# Two coupled angular momenta: which total J occur, and how often

Two angular momenta $j_1$ and $j_2$ span a product space of dimension $(2j_1+1)(2j_2+1)$. This space contains each total angular momentum

$$J=|j_1-j_2|,\ |j_1-j_2|+1,\ \dots,\ j_1+j_2$$

once, and no other. Problems 1 to 4 derive this rule by counting states. Problems 5 to 7 draw dimensions, traces and explicit states from it. Problems 8 and 9 apply it to the hyperfine levels of the $6p\,{}^2P_{3/2}$ term level of $^{133}$Cs.

## Conventions

- Angular momentum operators are measured in units of $\hbar$, so $[J_x,J_y]=iJ_z$ and cyclic permutations hold. The ladder operators are $J_\pm=J_x\pm iJ_y$.
- The numbers $j_1$ and $j_2$ are non-negative integers or half-odd integers. The space of $j$ has the orthonormal basis $|m\rangle$ with $m=-j,-j+1,\dots,j$.
- A *multiplet* $J$ is a space of dimension $2J+1$ with orthonormal basis $|J,M\rangle$, $M=-J,\dots,J$, on which
$$J_z|J,M\rangle=M|J,M\rangle,\qquad J_\pm|J,M\rangle=\sqrt{J(J+1)-M(M\pm1)}\;|J,M\pm1\rangle .$$
- Product states are written $|m_1,m_2\rangle$, with the quantum number of $j_1$ first.
- We abbreviate $s=j_1+j_2$ and $d=|j_1-j_2|$, and write $j_<$ for the smaller of $j_1$ and $j_2$. Then $s-d=2j_<$.

## Problem 1: the total angular momentum

Define $\mathbf J=\mathbf J_1\otimes 1+1\otimes\mathbf J_2$ on the product space. Show that its components obey the angular momentum commutation relations. Find the eigenvalues of $J_z$ on the product states, and show that they all differ from $s$ by integers.

**Solution.** Operators that act on different factors commute. The mixed terms therefore drop out of the commutator:

$$[J_x,J_y]=[J_{1x},J_{1y}]\otimes1+1\otimes[J_{2x},J_{2y}]=i(J_{1z}\otimes1+1\otimes J_{2z})=iJ_z .$$

The cyclic permutations follow in the same way. On a product state,

$$J_z|m_1,m_2\rangle=(m_1+m_2)|m_1,m_2\rangle ,$$

so each product state is an eigenstate with $M=m_1+m_2$. Since $j_1-m_1$ and $j_2-m_2$ are integers, their sum $s-M$ is an integer too.

The largest $M$ in a multiplet is $J$ itself. Every $J$ that occurs in the product space therefore also differs from $s$ by an integer. From here on, $M$ and $J$ stand for numbers with this property. The number $d$ has it as well, because $s-d=2j_<$ is an integer.

## Problem 2: counting the pairs

Let $N(M)$ be the number of pairs $(m_1,m_2)$ with $m_1+m_2=M$. Show that

$$N(M)=\begin{cases}2j_<+1, & |M|\le d,\\ s+1-|M|, & d\le|M|\le s+1,\\ 0, & |M|\ge s+1.\end{cases}$$

**Solution.** Two symmetries shorten the work. Reversing both signs, $(m_1,m_2)\to(-m_1,-m_2)$, maps the pairs for $M$ one-to-one onto those for $-M$. Hence $N(-M)=N(M)$, and it suffices to take $M\ge0$. Exchanging the two angular momenta leaves the count unchanged, so we may take $j_1\ge j_2$. Then $j_<=j_2$ and $d=j_1-j_2$.

Choose $m_2$ first. The partner must be $m_1=M-m_2$. It differs from $j_1$ by an integer, because $s-M$ and $j_2-m_2$ are integers. The pair therefore exists if and only if $-j_1\le M-m_2\le j_1$, which is the condition

$$M-j_1\le m_2\le M+j_1 .$$

The upper bound adds nothing to $m_2\le j_2$, since $M+j_1\ge j_1\ge j_2$. The lower bound must be compared with $-j_2$.

- For $M\le j_1-j_2$ we have $M-j_1\le-j_2$. All $2j_2+1$ values of $m_2$ are permitted.
- For $j_1-j_2\le M\le j_1+j_2$ the permitted values run from $M-j_1$ to $j_2$ in unit steps. Their number is $j_2-(M-j_1)+1=s+1-M$.
- For $M>j_1+j_2$ the lower bound exceeds $j_2$, and no pair exists.

At $M=d$ the first two expressions agree, because $s+1-d=2j_<+1$. At $M=s+1$ the second expression gives zero, in agreement with the third. As a function of $M$, the count is a plateau of height $2j_<+1$ with a slope of unit steps on each side.

The plot below shows $N(M)$ for $j_1=\tfrac72$ and $j_2=\tfrac32$, so that $d=2$ and $s=5$. The points are the counts at the integer values of $M$ that occur, and the line through them only guides the eye. The count stays at 4 up to $|M|=d$ and then drops by one per step, reaching zero at $|M|=s+1$.

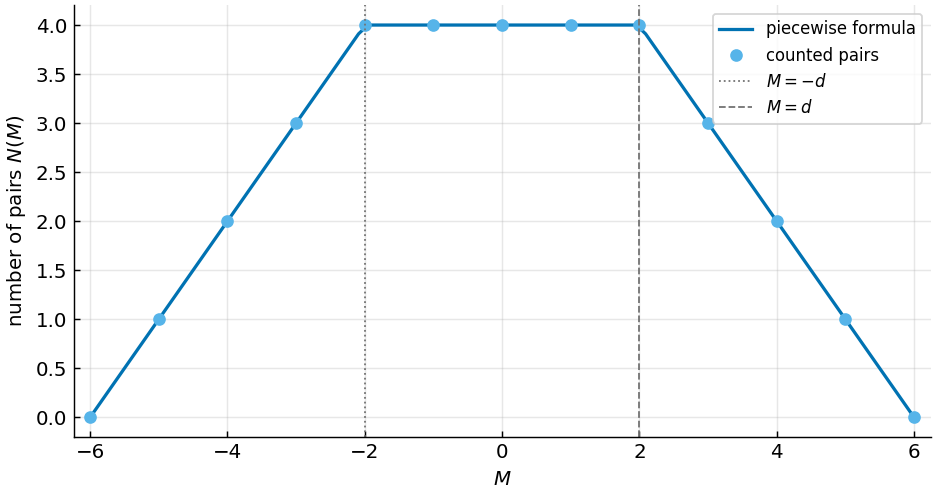

## Problem 3: from pairs to multiplets

Let $n(J)$ be the number of multiplets $J$ in the product space. Show that for $J\ge0$

$$n(J)=N(J)-N(J+1).$$

Show also that $n(J)$ is the dimension of the space of states with $M=J$ that $J_+$ annihilates.

**Solution.** The components of $\mathbf J$ are Hermitian, satisfy the angular momentum commutation relations and act on a finite-dimensional space. The theorem of complete reducibility then states that the space is an orthogonal sum of multiplets.

We count the states with a given $M\ge0$ in two bases. The product basis contains $N(M)$ of them. In the basis made of multiplets, a multiplet $J$ contributes one state if $J\ge M$ and none if $J<M$. Both bases span the same eigenspace of $J_z$, so the two counts agree:

$$N(M)=\sum_{J\ge M}n(J)=n(M)+n(M+1)+n(M+2)+\dots$$

Write the same equation for $M+1$ and subtract it. Every term except the first cancels, and $N(M)-N(M+1)=n(M)$ remains. Setting $M=J$ gives the claim. The right-hand side refers to the product basis alone, so $n(J)$ does not depend on how the decomposition was chosen.

For the second statement, number the multiplets by $\nu$ and expand a state with fixed $M\ge0$ as $\psi=\sum_\nu c_\nu|\nu;J_\nu,M\rangle$, where $J_\nu\ge M$. Then

$$J_+\psi=\sum_\nu c_\nu\sqrt{J_\nu(J_\nu+1)-M(M+1)}\;|\nu;J_\nu,M+1\rangle .$$

Terms with $J_\nu=M$ vanish. In all others the root is positive, and the states are mutually orthogonal. Hence $J_+\psi=0$ requires $c_\nu=0$ whenever $J_\nu>M$. The coefficients with $J_\nu=M$ remain free, and there are $n(M)$ of them.

## Problem 4: the triangle rule

Insert the count of Problem 2 into the formula of Problem 3. Write the result in a form that treats $j_1$, $j_2$ and $J$ alike, and state what it implies for Clebsch-Gordan coefficients.

**Solution.** There are three ranges of $J\ge0$.

- **Below the range, $J<d$.** Since $d-J$ is a positive integer, $J+1\le d$. Both $N(J)$ and $N(J+1)$ lie on the plateau, so $n(J)=0$.
- **Inside the range, $d\le J\le s$.** Both counts lie on the slope, and $n(J)=(s+1-J)-(s-J)=1$.
- **Above the range, $J>s$.** Both counts vanish, so $n(J)=0$.

Therefore

$$n(J)=1\ \text{ for }\ J=|j_1-j_2|,\dots,j_1+j_2,\qquad n(J)=0\ \text{ otherwise.}$$

The range contains $s-d+1=2j_<+1$ values. The smaller angular momentum thus sets the number of multiplets.

The condition $|j_1-j_2|\le J$ combines $j_1\le j_2+J$ and $j_2\le j_1+J$. Together with the upper limit, the rule reads

$$J\le j_1+j_2,\qquad j_1\le j_2+J,\qquad j_2\le j_1+J,\qquad j_1+j_2+J\ \text{an integer.}$$

The integer condition follows from $j_1+j_2+J=2s-(s-J)$, in which $2s$ and $s-J$ are integers. Conversely, if the sum is an integer, so is $s-J$. The three inequalities say that $j_1$, $j_2$ and $J$ can be the sides of a triangle, including a degenerate one. The conditions are symmetric in all three numbers. Hence $J$ occurs in the product of $j_1$ and $j_2$ if and only if $j_1$ occurs in the product of $j_2$ and $J$.

Since each $J$ occurs once, the labels $J$ and $M$ fix a normalized state up to a phase. Its components $\langle m_1,m_2|J,M\rangle$ are the Clebsch-Gordan coefficients. They vanish for $M\ne m_1+m_2$, because eigenstates of the Hermitian operator $J_z$ with different eigenvalues are orthogonal. The $3j$ symbol

$$\begin{pmatrix}j_1&j_2&J\\m_1&m_2&-M\end{pmatrix}=\frac{(-1)^{j_1-j_2+M}}{\sqrt{2J+1}}\,\langle m_1,m_2|J,M\rangle$$

inherits this selection rule. For a $J$ that violates the triangle rule no state exists, and both symbols are set to zero by definition.

## Problem 5: dimension counting

Show that the multiplets of Problem 4 fill the product space:

$$\sum_{J=d}^{s}(2J+1)=(2j_1+1)(2j_2+1).$$

Then show with $j_1=j_2=1$ that the dimension by itself does not determine which $J$ occur.

**Solution.** Each term is a difference of squares, $2J+1=(J+1)^2-J^2$. In the sum over unit steps the intermediate squares cancel, which leaves the last upper square and the first lower one:

$$\sum_{J=d}^{s}(2J+1)=(s+1)^2-d^2=(s+1-d)(s+1+d).$$

One factor is $2j_<+1$. The other is $s+d+1=2j_>+1$, where $j_>$ is the larger of $j_1$ and $j_2$. Their product is $(2j_1+1)(2j_2+1)$.

For $j_1=j_2=1$ the product space has 9 states. The set $J=0,1,2$ gives $1+3+5=9$. The set $J=1,1,1$ gives $3+3+3=9$, and a single $J=4$ also gives 9. All three sets pass the dimension test. The counts $N(M)$ carry the additional information that selects the first set.

## Problem 6: a second sum rule

Take the trace of $\mathbf J^2$ in both bases and derive

$$\sum_{J=d}^{s}J(J+1)(2J+1)=(2j_1+1)(2j_2+1)\,\bigl[j_1(j_1+1)+j_2(j_2+1)\bigr].$$

Apply it to the three candidate sets of Problem 5.

**Solution.** In a multiplet $J$ the operator $\mathbf J^2$ equals $J(J+1)$ times the identity on $2J+1$ states. Summing over the multiplets gives the left-hand side.

For the right-hand side, expand the square:

$$\mathbf J^2=\mathbf J_1^2\otimes1+1\otimes\mathbf J_2^2+2\sum_{a=x,y,z}J_{1a}\otimes J_{2a}.$$

The first two terms are multiples of the identity on the product space and yield the stated expression. The trace of $J_{1a}\otimes J_{2a}$ is the product of the traces of its factors. Each factor is, up to the constant $i$, a commutator of two finite matrices, and the trace of such a commutator is zero. The mixed terms therefore contribute nothing.

For $j_1=j_2=1$ the right-hand side is 36. The candidate sets give:

| Candidate set | $\sum J(J+1)(2J+1)$ |
|---|---|
| $J=0,1,2$ | 36 |
| $J=1,1,1$ | 18 |
| $J=4$ | 180 |

The first set satisfies the second sum rule, and the other two violate it. The two sum rules together thus detect errors that the dimension misses in this example.

## Problem 7: the top state of the second multiplet

Let $j_1,j_2\ge\tfrac12$. Construct the state $|J,M\rangle$ with $J=M=s-1$. Use the Condon-Shortley phase, in which the component with $m_1=j_1$ is positive.

**Solution.** By Problem 2, two product states have $M=s-1$, namely $|j_1-1,j_2\rangle$ and $|j_1,j_2-1\rangle$. By Problem 3, the wanted state is a combination of them that $J_+$ annihilates:

$$\psi=a\,|j_1-1,j_2\rangle+b\,|j_1,j_2-1\rangle .$$

The ladder formula with $m=j-1$ contains the root of $j(j+1)-(j-1)j=2j$. Raising either factor leads to the same state $|j_1,j_2\rangle$, so

$$J_+\psi=\bigl(a\sqrt{2j_1}+b\sqrt{2j_2}\bigr)|j_1,j_2\rangle=0 .$$

This is one equation for two coefficients. Its solutions form a one-dimensional space, in agreement with $n(s-1)=1$. Normalization and the phase convention give

$$|s-1,s-1\rangle=\sqrt{\frac{j_1}{j_1+j_2}}\;|j_1,j_2-1\rangle-\sqrt{\frac{j_2}{j_1+j_2}}\;|j_1-1,j_2\rangle .$$

The two coefficients are Clebsch-Gordan coefficients. For $j_1=j_2=\tfrac12$ they are $\pm1/\sqrt2$, and the state is the singlet with $J=0$.

## Problem 8: hyperfine levels of the cesium level

The $6p\,{}^2P_{3/2}$ level of $^{133}$Cs has electronic angular momentum $J_e=\tfrac32$, and the nuclear spin is $I=\tfrac72$. The total is $\mathbf F=\mathbf J_e+\mathbf I$. Find the possible $F$ by counting states, and check the result with both sum rules.

**Solution.** Set $j_1=J_e$, $j_2=I$ and $J=F$. Then $d=2$, $s=5$ and $2j_<+1=4$. All values of $M$ are integers. Problem 2 supplies the counts, and their differences are the multiplicities:

| $M=F$ | $N(F)$ | $N(F+1)$ | $n(F)$ | States, $n(F)(2F+1)$ |
|---|---|---|---|---|
| 0 | 4 | 4 | 0 | 0 |
| 1 | 4 | 4 | 0 | 0 |
| 2 | 4 | 3 | 1 | 5 |
| 3 | 3 | 2 | 1 | 7 |
| 4 | 2 | 1 | 1 | 9 |
| 5 | 1 | 0 | 1 | 11 |

The level therefore contains

$$F=2,\ 3,\ 4,\ 5,$$

each once. The electronic angular momentum is the smaller one and fixes the number of multiplets at $2J_e+1=4$.

The last column adds up to 32, and the product $(2J_e+1)(2I+1)$ is 32. In the second sum rule, the sum over $F$ gives 624 and the product side gives 624. Both tests are passed.

Problem 7 supplies the state $|F=4,M=4\rangle$. It contains $|m_J=\tfrac32,m_I=\tfrac52\rangle$ with probability 0.300 and $|m_J=\tfrac12,m_I=\tfrac72\rangle$ with probability 0.700.

## Problem 9: the multiplets as energy levels

Model the hyperfine interaction by $H=A\,\mathbf I\cdot\mathbf J_e$ with a constant energy $A>0$, acting within the product space of Problem 8. Find the energies and their degeneracies.

**Solution.** Squaring $\mathbf F=\mathbf J_e+\mathbf I$ gives $2\,\mathbf I\cdot\mathbf J_e=\mathbf F^2-\mathbf I^2-\mathbf J_e^2$. Each multiplet $F$ is therefore an eigenspace of $H$ with energy

$$E_F=\frac A2\bigl[F(F+1)-I(I+1)-J_e(J_e+1)\bigr].$$

Adjacent levels are separated by

$$E_F-E_{F-1}=\frac A2\bigl[F(F+1)-(F-1)F\bigr]=AF .$$

This is positive for $F=3,4,5$, so the four energies are distinct and increase with $F$. The degeneracy of each energy is then the dimension of its multiplet:

| $F$ | $E_F/A$ | Degeneracy $2F+1$ |
|---|---|---|
| 2 | −6.75 | 5 |
| 3 | −3.75 | 7 |
| 4 | 0.250 | 9 |
| 5 | 5.25 | 11 |

The mean energy, weighted with the degeneracies, is zero: $\sum_F(2F+1)E_F$ is the trace of $H$, and Problem 6 showed that the trace of each product $J_{1a}\otimes J_{2a}$ vanishes. In this model the interaction splits the product space into four levels, one for each $F$ that the triangle rule permits.